# Width and placement noise of a narrow line with shared blur

## Question

A line of width $w$ = 10 nm is printed in a resist with acid blur $s$ = 5 nm. Photon noise makes its width and its centre fluctuate, with standard deviations $\sigma_w$ and $\sigma_c$. Predict the sign and size of the change in each when, one at a time:

1. the two edges are given independent noise of unchanged strength;
2. the dose is doubled;
3. the blur is cut to 4 nm;
4. the line is narrowed to 8 nm by raising the threshold;
5. the edges are averaged over a length of 50 nm;
6. the modulation of the image is tripled;
7. the tone is reversed, so that the line is the dark feature.

## Premises

- Absorption events, summed over the film depth, form a Poisson process in the $(x,y)$ plane. Their mean areal density is $n(x)=n_0(1+M\cos kx)$, with pitch $p$, $k=2\pi/p$ and modulation $0<M\le1$. Lines run along $y$.
- For mean incident dose $D$, wavelength $\lambda$ and absorbed fraction $\eta$, the mean density is $n_0=\eta D\lambda/(hc)$.
- Each event adds the same amount of acid, spread as a continuous cloud $K(\mathbf r)=e^{-r^2/2s^2}/(2\pi s^2)$. Thus $s$ is the standard deviation per coordinate.
- The acid field is $A(\mathbf r)=\sum_i K(\mathbf r-\mathbf r_i)$. The events $\mathbf r_i$ carry all the randomness of the model.
- The line is the region around $x=0$ where $A$ exceeds a threshold $A_t$. The threshold is set so that the mean field $\bar A$ crosses it at $x=\pm w/2$, with $0<w<p$.
- Edge displacements are taken to first order in $\delta A=A-\bar A$, with both edges read at the same $y$.

## The two variances

**Mean field.** Convolution with a Gaussian of standard deviation $s$ damps the cosine by $e^{-k^2s^2/2}$. The mean field and the magnitude $g$ of its slope at either edge are

$$\bar A=n_0\left(1+Me^{-k^2s^2/2}\cos kx\right),\qquad g=n_0Mk\,e^{-k^2s^2/2}\sin\frac{kw}{2}.\tag{1}$$

**Covariance.** Campbell's theorem for a Poisson process gives

$$C(\mathbf r,\mathbf r')=\langle\delta A(\mathbf r)\,\delta A(\mathbf r')\rangle=\int n(u_x)\,K(\mathbf r-\mathbf u)\,K(\mathbf r'-\mathbf u)\,d^2u .$$

Complete the square about the midpoint $\mathbf m=(\mathbf r+\mathbf r')/2$:

$$K(\mathbf r-\mathbf u)K(\mathbf r'-\mathbf u)=\frac{e^{-|\mathbf r-\mathbf r'|^2/4s^2}}{4\pi s^2}\cdot\frac{e^{-|\mathbf u-\mathbf m|^2/s^2}}{\pi s^2}.$$

The last factor is a normalised Gaussian of standard deviation $s/\sqrt2$, which damps the cosine by $b=e^{-k^2s^2/4}$. Hence

$$C=\frac{\tilde n(m_x)}{4\pi s^2}\,e^{-|\mathbf r-\mathbf r'|^2/4s^2},\qquad \tilde n(x)=n_0(1+Mb\cos kx).\tag{2}$$

**Edges.** The mean slope is $+g$ at the left edge and $-g$ at the right edge. Linearising $A=A_t$ gives

$$\delta x_L=-\frac{\delta A_L}{g},\qquad \delta x_R=+\frac{\delta A_R}{g}.\tag{3}$$

Extra acid pushes each edge outward. By (2), the single-edge variance $v$ and the correlation coefficient $\rho$ of $\delta A_L$ and $\delta A_R$ are

$$v=\frac{\tilde n(w/2)}{4\pi s^2g^2},\qquad \rho=e^{-q}\,\frac{\tilde n(0)}{\tilde n(w/2)},\qquad q=\frac{w^2}{4s^2}.\tag{4}$$

The opposite signs in (3) make $\langle\delta x_L\,\delta x_R\rangle=-\rho v$. The width changes by $\delta x_R-\delta x_L$ and the centre by $(\delta x_R+\delta x_L)/2$, so

$$\sigma_w^2=2v(1+\rho),\qquad \sigma_c^2=\frac v2(1-\rho),\qquad \sigma_w^2+4\sigma_c^2=4v.\tag{5}$$

Call (4) with (5) the *full form*. In it $v$ fixes the total noise and $\rho$ divides that total between width and placement.

**Nearly uniform density.** For $Mb\ll1$, put $\tilde n=n_0$ in the covariance and keep $M$ in the slope. This gives the *uniform form*:

$$\boxed{\sigma_w^2=2v\left[1+e^{-w^2/4s^2}\right],\qquad \sigma_c^2=\frac v2\left[1-e^{-w^2/4s^2}\right]}\tag{6}$$

$$v=\frac{e^{k^2s^2}}{4\pi s^2\,n_0M^2k^2\sin^2(kw/2)}.\tag{7}$$

## Baseline

Take $\lambda$ = 13.5 nm and $D$ = 80 mJ/cm². The model image and resist have an assumed pitch $p$ = 20 nm, an assumed modulation $M$ = 0.2 and an assumed absorbed fraction $\eta$ = 0.3. All numbers below belong to this model.

Then $n_0$ = 16.3 nm⁻², $g$ = 0.298 nm⁻³ and $Mb$ = 0.108. Since $w=p/2$, the threshold is $A_t=n_0$ and $\tilde n(w/2)=n_0$. Both forms therefore give $\sqrt v$ = 0.763 nm.

| Form | $\rho$ | $\sigma_w$ (nm) | $\sigma_c$ (nm) |
|---|---|---|---|
| uniform | 0.368 | 1.26 | 0.429 |
| full | 0.408 | 1.28 | 0.416 |

The first-order premise asks that two ratios be small. One is the displacement on the scale of the image, $k\sqrt v$ = 0.240. The other is the rms slope noise divided by $g$. Differentiating the uniform covariance once in $x$ and once in $x'$ gives the slope variance $n_0/(8\pi s^4)$, so this ratio is $\sqrt{v/2}/s$ = 0.108.

Changes 1 to 5 are worked in the uniform form, changes 6 and 7 in the full form.

## 1. Independent edges

**Reasoning.** A photon absorbed mid-line feeds both edges and moves them outward together. It changes the width and leaves the centre in place. Giving each edge its own independent photon sample removes this reinforcement in the width and this cancellation in the centre. Expect $\sigma_w$ to fall and $\sigma_c$ to rise.

**Calculation.** Set $\rho=0$ in (5) at fixed $v$. The width noise is multiplied by $(1+e^{-q})^{-1/2}$ = 0.855 and becomes 1.08 nm. The placement noise is multiplied by $(1-e^{-q})^{-1/2}$ = 1.26 and becomes 0.540 nm. Treating the baseline edges as independent thus understates its width noise and overstates its placement noise.

## 2. Dose doubled

Double the threshold with the dose, so that $w$ stays fixed.

**Reasoning.** Twice the photons give $\sqrt2$ times the field noise and twice the slope. The overlap of the clouds is unchanged. Expect both deviations to fall by $1/\sqrt2$.

**Calculation.** In (7), $v\propto1/n_0$, and $q$ contains no dose. Hence $\sigma_w$ = 0.893 nm and $\sigma_c$ = 0.304 nm. Halving either deviation takes four times the dose.

## 3. Blur cut to 4 nm

**Reasoning.** Three effects act.

- A smaller cloud averages fewer photons, which raises $v$ through $1/s^2$.
- A smaller cloud passes more of the modulation, which lowers $v$ through $e^{k^2s^2}$.
- The edges share fewer photons, which lowers $\sigma_w$ and raises $\sigma_c$.

The second effect beats the first when $ks>1$, and here $ks$ = 1.57. Expect $\sigma_w$ to fall. Expect $\sigma_c$ to fall by a smaller fraction, provided the gain in $v$ outweighs the loss of sharing.

**Calculation.** Logarithmic differentiation of (6) and (7) gives

$$\frac{\partial\ln\sigma_w}{\partial\ln s}=k^2s^2-1+\frac{q}{e^q+1},\qquad \frac{\partial\ln\sigma_c}{\partial\ln s}=k^2s^2-1-\frac{q}{e^q-1}.\tag{8}$$

At the baseline these sensitivities are 1.74 and 0.885. Both are positive, so both deviations fall. Used as fixed exponents, they predict factors of 0.679 and 0.821.

Direct evaluation gives $\sqrt v$ = 0.612 nm and $\rho$ = 0.210. Then $\sigma_w$ = 0.952 nm and $\sigma_c$ = 0.385 nm, which are factors of 0.754 and 0.896. The fixed exponents overstate the gain because the sensitivities have dropped to 0.850 and 0.165 at the new blur.

**Further reduction.** By (7), $v$ is least at $s=1/k$ = 3.18 nm. There the two sensitivities in (8) have opposite signs, so width and placement have different best blurs. The zeros of (8) put the minimum of $\sigma_w$ at 2.93 nm and that of $\sigma_c$ at 3.70 nm.

The two minima lie on opposite sides of $1/k$ in the plot of the uniform-form deviations against blur, drawn at $w$ = 10 nm with the baseline pitch, dose and modulation. The curves for independent edges ($\rho=0$) follow $\sqrt v$ alone, so both are least at $s=1/k$. As the blur grows, shared photons lift $\sigma_w$ above its independent-edge curve and push $\sigma_c$ below its own, which separates the two best blurs.

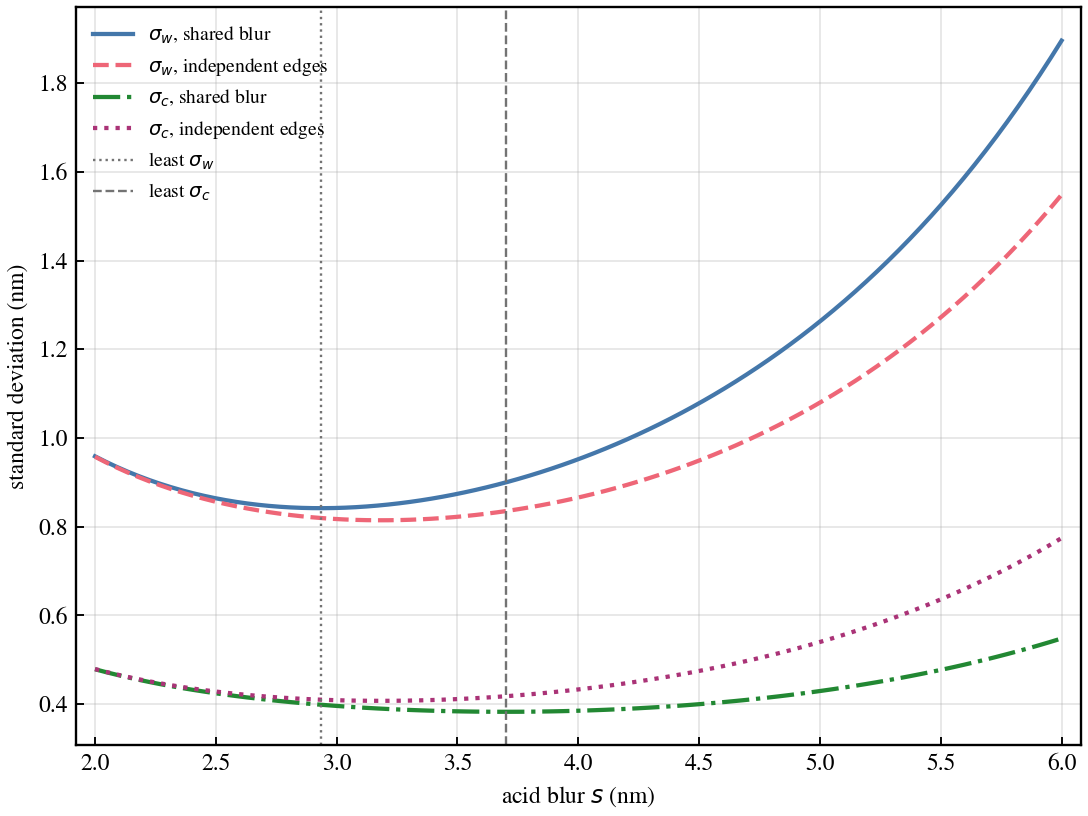

## 4. Line narrowed to 8 nm

The image and the blur stay fixed. By (1), the threshold must rise by 1.80 %.

**Reasoning.** The baseline edges sit at the steepest points of the cosine, so a shift of the edges leaves $g$ unchanged to first order. The edges move closer and share more photons. Expect $\sigma_w$ to rise and $\sigma_c$ to fall.

**Calculation.** From (6) and (7),

$$\frac{\partial\ln\sigma_w}{\partial\ln w}=-\frac{kw}{2}\cot\frac{kw}{2}-\frac{q}{e^q+1},\qquad \frac{\partial\ln\sigma_c}{\partial\ln w}=-\frac{kw}{2}\cot\frac{kw}{2}+\frac{q}{e^q-1}.$$

The cotangent vanishes at $w=p/2$, leaving sensitivities of −0.269 and 0.582. Used as fixed exponents, they predict factors of 1.06 and 0.878.

Direct evaluation gives $\rho$ = 0.527, $\sigma_w$ = 1.40 nm and $\sigma_c$ = 0.390 nm, which are factors of 1.11 and 0.909. Both lie above the estimates, which omit the second-order loss of slope. That loss multiplies $\sqrt v$ by 1.05. The narrower line is better placed although each of its edges is noisier.

## 5. Averaging over $L$ = 50 nm

**Reasoning.** The covariance (2) is a product of a factor in $x$ and the factor $e^{-(y-y')^2/4s^2}$. Averaging along $y$ therefore scales the variance of each edge and the covariance of the two edges alike, and $\rho$ stays fixed. The factor in $y$ integrates to $2\sqrt\pi\,s$ = 17.7 nm, so a long segment holds about $L/(2\sqrt\pi\,s)$ independent pieces. Expect both deviations to fall by a factor near $(2\sqrt\pi\,s/L)^{1/2}$ = 0.595.

**Calculation.** The double average over $y$ and $y'$ reduces to an integral over their separation $t$. It multiplies $v$ by

$$G=\frac{2}{L^2}\int_0^L(L-t)\,e^{-t^2/4s^2}dt=\frac{2\sqrt\pi\,s}{L}\operatorname{erf}\frac{L}{2s}-\frac{4s^2}{L^2}\left(1-e^{-L^2/4s^2}\right).$$

Here $\sqrt G$ = 0.561, so $\sigma_w$ = 0.708 nm and $\sigma_c$ = 0.241 nm. The counting estimate is an upper bound, since the error function is below 1 and the second term is subtracted.

## 6. Modulation tripled

**Reasoning.** The slope triples while the density at the edges stays $n_0$, so $\sqrt v$ falls to one third. The uniform form passes this factor to both deviations. The brighter middle of the line also supplies more shared photons, which raises $\rho$. Expect the factor for $\sigma_w$ to lie above 1/3 and that for $\sigma_c$ below it.

**Calculation.** At $w=p/2$, (4) becomes

$$\rho=e^{-q}(1+Mb).\tag{9}$$

With $Mb$ now 0.324, the correlation rises from 0.408 to 0.487. Then $\sigma_w$ = 0.439 nm and $\sigma_c$ = 0.129 nm. Relative to the full-form baseline, the factors are 0.343 and 0.310.

## 7. Tone reversed

The line is now the region where $A<A_t$, centred on a minimum of the image. Moving the origin to that minimum replaces $M$ by $-M$ in $\bar A$ and $\tilde n$.

**Reasoning.** Extra acid now pulls each edge inward. Both signs in (3) flip and their product is unchanged, so the uniform form predicts no effect. The shared photons, however, now come from the dim part of the image, which lowers $\rho$ at fixed $v$. Expect $\sigma_w$ to fall and $\sigma_c$ to rise, by fractions of order $Mb$.

**Calculation.** Equation (9) becomes $\rho=e^{-q}(1-Mb)$, a change of $-2Mb\,e^{-q}$. To first order in $Mb$, (5) gives

$$\frac{\Delta\sigma_w}{\sigma_w}=-\frac{Mb}{e^q+1},\qquad \frac{\Delta\sigma_c}{\sigma_c}=+\frac{Mb}{e^q-1}.$$

These estimates are −2.9 % and +6.3 %. Direct evaluation gives $\rho$ = 0.328, $\sigma_w$ = 1.24 nm and $\sigma_c$ = 0.443 nm, which are changes of −2.9 % and +6.5 %.

## Answers

Each entry is the new deviation divided by the baseline deviation in the same form.

| Change | $\sigma_w$, uniform | $\sigma_c$, uniform | $\sigma_w$, full | $\sigma_c$, full |
|---|---|---|---|---|
| 1. Independent edges | 0.855 | 1.26 | 0.843 | 1.30 |
| 2. Dose doubled | 0.707 | 0.707 | 0.707 | 0.707 |
| 3. Blur 4 nm | 0.754 | 0.896 | 0.752 | 0.909 |
| 4. Width 8 nm | 1.11 | 0.909 | 1.13 | 0.916 |
| 5. Average over 50 nm | 0.561 | 0.561 | 0.561 | 0.561 |
| 6. Modulation tripled | 1/3 | 1/3 | 0.343 | 0.310 |
| 7. Tone reversed | 1 | 1 | 0.971 | 1.06 |

Changes 2 and 5 alter $v$ at fixed $\rho$ and scale both deviations alike. Changes 1 and 7 alter $\rho$ at fixed $v$ and move them in opposite directions. Changes 3, 4 and 6 alter both quantities in the full form.

In the uniform form, (6) separates the two quantities:

$$\frac{\sigma_w^2-4\sigma_c^2}{\sigma_w^2+4\sigma_c^2}=e^{-w^2/4s^2}.$$

Dose, modulation and averaging length cancel from this ratio, so the two deviations and the width determine the blur.